# Heat of formation of an equiatomic transition-metal alloy in the rectangular d-band model

## Question

Elements A and B form an equiatomic alloy AB. Their d shells hold $N_A$ and $N_B$ electrons per atom, and their d levels lie at $C_A$ and $C_B$. Derive the heat of formation per atom from rectangular densities of states, expand it to second order, find its sign as a function of band filling, and evaluate it for a model Y–Pd alloy with a large difference in d-electron number.

## Premises and conventions

1. The energy of formation is the change in the sum of occupied one-electron d-band energies at zero temperature. Other contributions to the energy are taken to be unchanged by alloying.
2. Each atom carries ten orthogonal d spin-orbitals. They are degenerate on the atom, at energy $C_A$ or $C_B$, and do not couple to one another on the same atom. The levels keep their elemental values in the alloy.
3. Both elements and the alloy occupy the same lattice with the same hopping matrix elements, whichever atoms sit at the two ends of a bond. Both elements therefore have the same band width $W>0$.
4. Each density of states is replaced by a rectangle with the same number of states, the same mean energy and the same second moment about the mean.

Differences are taken as B minus A:

$$\Delta N=N_B-N_A,\qquad \Delta C=C_B-C_A .$$

The means are $N=(N_A+N_B)/2$ and $\bar C=(C_A+C_B)/2$. The abbreviation $P=N(10-N)$ is used throughout, and $0<N<10$. The heat of formation per atom is

$$\Delta H=E_{AB}-\tfrac12(E_A+E_B),$$

so that a negative value means that the alloy lies below the separated elements.

## (a) Energy of a rectangular band

A rectangle of width $W$ centred at $C$ that holds ten states per atom has the density of states $10/W$. Filling it with $N$ electrons from the lower edge $C-W/2$ gives the Fermi energy

$$E_F=C-\frac W2+\frac{NW}{10}.$$

The band energy per atom is

$$E=\int_{C-W/2}^{E_F}\frac{10}{W}\,\varepsilon\,d\varepsilon
=\frac5W\left[E_F^2-\left(C-\frac W2\right)^2\right].$$

The difference of squares is the product of the difference $NW/10$ and the sum $2C-W+NW/10$. Hence

$$E=\frac N2\left(2C-W+\frac{NW}{10}\right)=NC-\frac{W}{20}N(10-N).\tag{1}$$

The first term is the energy of $N$ electrons at the level $C$. The second is the bonding energy, which vanishes for an empty or a full band and is largest in magnitude at $N=5$.

## (b) Width of the alloy band

The second moment of a rectangle about its centre, per state, is

$$\mu_2=\frac1W\int_{-W/2}^{W/2}x^2\,dx=\frac{W^2}{12}.\tag{2}$$

For a Hamiltonian $H$ on $M$ atoms, the second moment per state about $\bar C$ is

$$\mu_2=\frac{1}{10M}\,\mathrm{Tr}\,(H-\bar C)^2
=\frac1{10M}\sum_{a,b}\left|H_{ab}-\bar C\,\delta_{ab}\right|^2,$$

where $a$ and $b$ run over all spin-orbitals. The sum separates into diagonal and off-diagonal terms.

- **Off-diagonal terms.** These are the squared hopping elements. By premise 3 they are the same as in either element. In an element the diagonal terms vanish when the moment is taken about that element's own level, so by (2) the hopping terms contribute $W^2/12$.
- **Diagonal terms.** Half the atoms have $C_A-\bar C=-\Delta C/2$ and half have $C_B-\bar C=+\Delta C/2$. Both squares equal $(\Delta C)^2/4$, which is therefore the average.

The mean energy of the alloy states is $\mathrm{Tr}\,H/(10M)=\bar C$. The alloy rectangle is thus centred at $\bar C$, and its width $W_{AB}$ satisfies

$$\frac{W_{AB}^2}{12}=\frac{W^2}{12}+\frac{(\Delta C)^2}{4},$$

which gives

$$W_{AB}^2=W^2+3(\Delta C)^2.\tag{3}$$

The derivation used the numbers of A and B atoms but not their positions. Every equiatomic arrangement on the lattice therefore has the same $W_{AB}$, and the model assigns no energy difference between ordered and disordered arrangements.

## (c) Heat of formation in closed form

The alloy has $N$ electrons per atom. Equation (1), applied to the alloy and to each element, gives

$$E_{AB}=N\bar C-\frac{W_{AB}}{20}N(10-N),$$

$$\tfrac12(E_A+E_B)=\tfrac12(N_AC_A+N_BC_B)-\frac W{40}\left[N_A(10-N_A)+N_B(10-N_B)\right].$$

Insert $N_{A,B}=N\mp\Delta N/2$ and $C_{A,B}=\bar C\mp\Delta C/2$, with the upper sign for A. In the level term the cross products cancel:

$$\tfrac12(N_AC_A+N_BC_B)=N\bar C+\tfrac14\,\Delta N\,\Delta C.$$

In the bonding term the parts linear in $\Delta N$ cancel:

$$N_A(10-N_A)+N_B(10-N_B)=2N(10-N)-\tfrac12(\Delta N)^2.$$

Subtraction removes $N\bar C$ and leaves

$$\boxed{\;\Delta H=-\frac{W(\Delta N)^2}{80}-\frac{\Delta N\,\Delta C}{4}-\frac{N(10-N)}{20}\,(W_{AB}-W)\;}\tag{4}$$

with $W_{AB}=\sqrt{W^2+3(\Delta C)^2}$.

The three terms have separate origins:

- The first is negative for $\Delta N\neq0$. The bonding energy in (1) is a convex function of filling, so two bands of width $W$ filled to the mean $N$ have a lower bonding energy than the same bands filled to $N_A$ and $N_B$.
- The second is positive when the element with more d electrons has the lower d level, since then $\Delta N\,\Delta C<0$. The level term $N\bar C$ counts every electron of the alloy at the band centre $\bar C$, whereas in the elements more of the electrons belong to the lower level.
- The third is negative for $\Delta C\neq0$, because the level difference broadens the alloy band.

## (d) Expansion to second order

The first two terms of (4) are already of second order in $\Delta N$ and $\Delta C$. The square root is the one factor left to expand. With $z=3(\Delta C)^2/W^2$,

$$W_{AB}-W=W\left(\sqrt{1+z}-1\right)=\frac{Wz}{2}+O(z^2)=\frac{3(\Delta C)^2}{2W}+O\!\left((\Delta C)^4\right).$$

Therefore the second-order heat of formation is

$$\boxed{\;\Delta H_2=-\frac{W(\Delta N)^2}{80}-\frac{\Delta N\,\Delta C}{4}-\frac{3(\Delta C)^2N(10-N)}{40\,W}\;}\tag{5}$$

The truncation error can be bounded. Rationalising the difference gives

$$1+\frac z2-\sqrt{1+z}=\frac{z^2/4}{1+z/2+\sqrt{1+z}} .$$

For $z\ge0$ the denominator is at least 2, so the difference lies between 0 and $z^2/8$. Multiplication by $WP/20$ yields

$$0\le\Delta H-\Delta H_2\le\frac{9\,P\,(\Delta C)^4}{160\,W^3}.\tag{6}$$

The second-order result never lies above the closed form. At given $N$ the bound depends on $\Delta C/W$ and not on $\Delta N$ directly. If $\Delta C$ is proportional to $\Delta N$, however, the bound grows as $(\Delta N)^4$, and a large $\Delta N$ calls for (4).

## (e) Sign at second order

Let $\Delta N\ne0$ and define $r=-\Delta C/\Delta N$. This is positive when the element with more d electrons has the lower level. Equation (5) becomes

$$\frac{\Delta H_2}{(\Delta N)^2}=-\frac W{80}+\frac r4-\frac{3Pr^2}{40W}.$$

For $r=0$ this is negative. For $r\ne0$, factoring out $3r^2/(40W)$ gives

$$\frac{\Delta H_2}{(\Delta N)^2}=\frac{3r^2}{40W}\,(P_0-P),\qquad
P_0=\frac{10W}{3r}-\frac{W^2}{6r^2}=\frac{50}{3}-\frac16\left(\frac Wr-10\right)^2.\tag{7}$$

The sign follows from comparing $P$ with $P_0$.

**Near half filling.** Equation (7) shows that $P_0\le50/3$. If $P>50/3$, then $\Delta H_2<0$ for every level difference. Since $P=25-(N-5)^2$, this condition reads $|N-5|<5/\sqrt3$, which is the interval from $N=$ 2.11 to $N=$ 7.89.

**Near the band ends.** Here $P$ tends to zero, and $\Delta H_2$ is positive close enough to the ends if $P_0>0$. The first form of $P_0$ shows that this requires

$$r>\frac W{20}.\tag{8}$$

The positive sign near the band ends is thus conditional: the element with more d electrons must have the lower level, by more than $W|\Delta N|/20$. If (8) fails, $P_0\le0$ and $\Delta H_2$ is negative at every filling $0<N<10$. By (6), a positive $\Delta H_2$ implies a positive $\Delta H$.

## (f) Sign for large differences

By (6), a negative $\Delta H_2$ does not settle the sign of $\Delta H$. A sufficient condition follows directly from (4). Set $x=\Delta C/W$ and $G=P/20$, so that

$$\frac{\Delta H}{W}=G-\frac{(\Delta N)^2}{80}-\frac{x\,\Delta N}{4}-G\sqrt{1+3x^2}.$$

Suppose that $G^2>(\Delta N)^2/48$ and let $s=\sqrt{G^2-(\Delta N)^2/48}$. The vectors

$$\left(1,\ \sqrt3\,x\right)\quad\text{and}\quad\left(s,\ -\frac{\Delta N}{4\sqrt3}\right)$$

have lengths $\sqrt{1+3x^2}$ and $G$. Their scalar product is $s-x\,\Delta N/4$, and the Cauchy–Schwarz inequality gives

$$s-\frac{x\,\Delta N}{4}\le G\sqrt{1+3x^2}.$$

Consequently

$$\frac{\Delta H}{W}\le G-\frac{(\Delta N)^2}{80}-s .\tag{9}$$

Equality holds when the vectors are parallel, at $x=-\Delta N/(12s)$. The right-hand side of (9) is therefore the maximum of $\Delta H/W$ over all level differences.

To find when this maximum is negative, compare squares:

$$s^2-\left(G-\frac{(\Delta N)^2}{80}\right)^2=\frac{(\Delta N)^2}{40}\left(G-\frac56-\frac{(\Delta N)^2}{160}\right).$$

If the last bracket is positive and $\Delta N\neq0$, then $G^2-(\Delta N)^2/48$ exceeds a square and is positive, so $s$ is real. It also follows that $s>G-(\Delta N)^2/80$. Written in terms of $P$, the result is

$$N(10-N)>\frac{50}{3}+\frac{(\Delta N)^2}{8}\quad\Longrightarrow\quad\Delta H<0\ \text{ for every }\Delta C.\tag{10}$$

For small $\Delta N$ this reduces to the half-filling condition of part (e).

## (g) Numerical illustration: a model Y–Pd alloy

Let A stand for Y and B for Pd in a model equiatomic alloy. The following parameters are assumed: $N_A=$ 2 and $N_B=$ 9 d electrons per atom, a common band width $W=$ 6 eV, and a level difference $\Delta C=$ −4 eV. The results belong to this model and not to the real alloy.

The mean filling is $N=$ 5.5, the difference is $\Delta N=$ 7, and $P=$ 24.75. Equation (3) gives $W_{AB}=$ 9.17 eV. The terms of (4), per atom, are

- filling term: -3.675 eV
- level term: 7.000 eV
- broadening term: -3.917 eV

Their sum is

**$\Delta H=$ -0.592 eV per atom.**

In the second-order formula (5) the broadening term is -4.950 eV instead, and the sum is $\Delta H_2=$ -1.625 eV per atom. The sign agrees, but the magnitude is more than twice that of the closed form. The expansion parameter $z=3(\Delta C)^2/W^2$ is 1.33 here, so it is not small. The difference $\Delta H-\Delta H_2=$ 1.033 eV respects the bound (6), which equals 1.650 eV.

The negative sign does not depend on the assumed level difference. The right-hand side of (10) is 22.79, which is below $P$. With the other parameters fixed, (9) puts the maximum of $\Delta H$ at -0.537 eV per atom, reached at $\Delta C=$ −4.90 eV. The model alloy is therefore stable against separation into its elements for every value of $\Delta C$.

The closed form (4) stays below zero throughout the plotted range, even at its maximum, while the second-order form (5) falls increasingly below it as $|\Delta C|$ grows. Both are plotted against $\Delta C$ for the model alloy, with $N_A=$ 2, $N_B=$ 9 and $W=$ 6 eV held fixed.

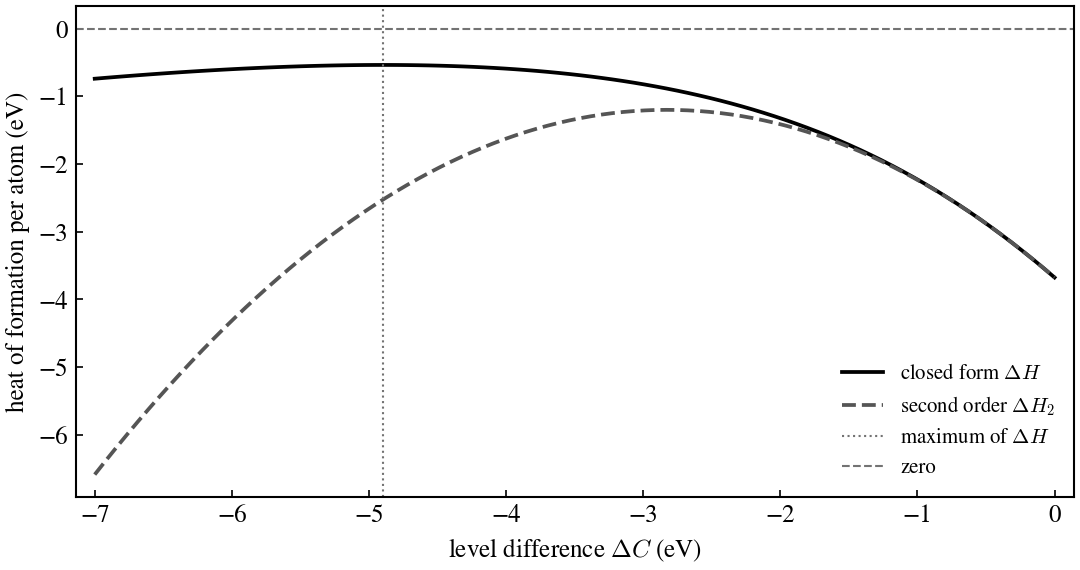

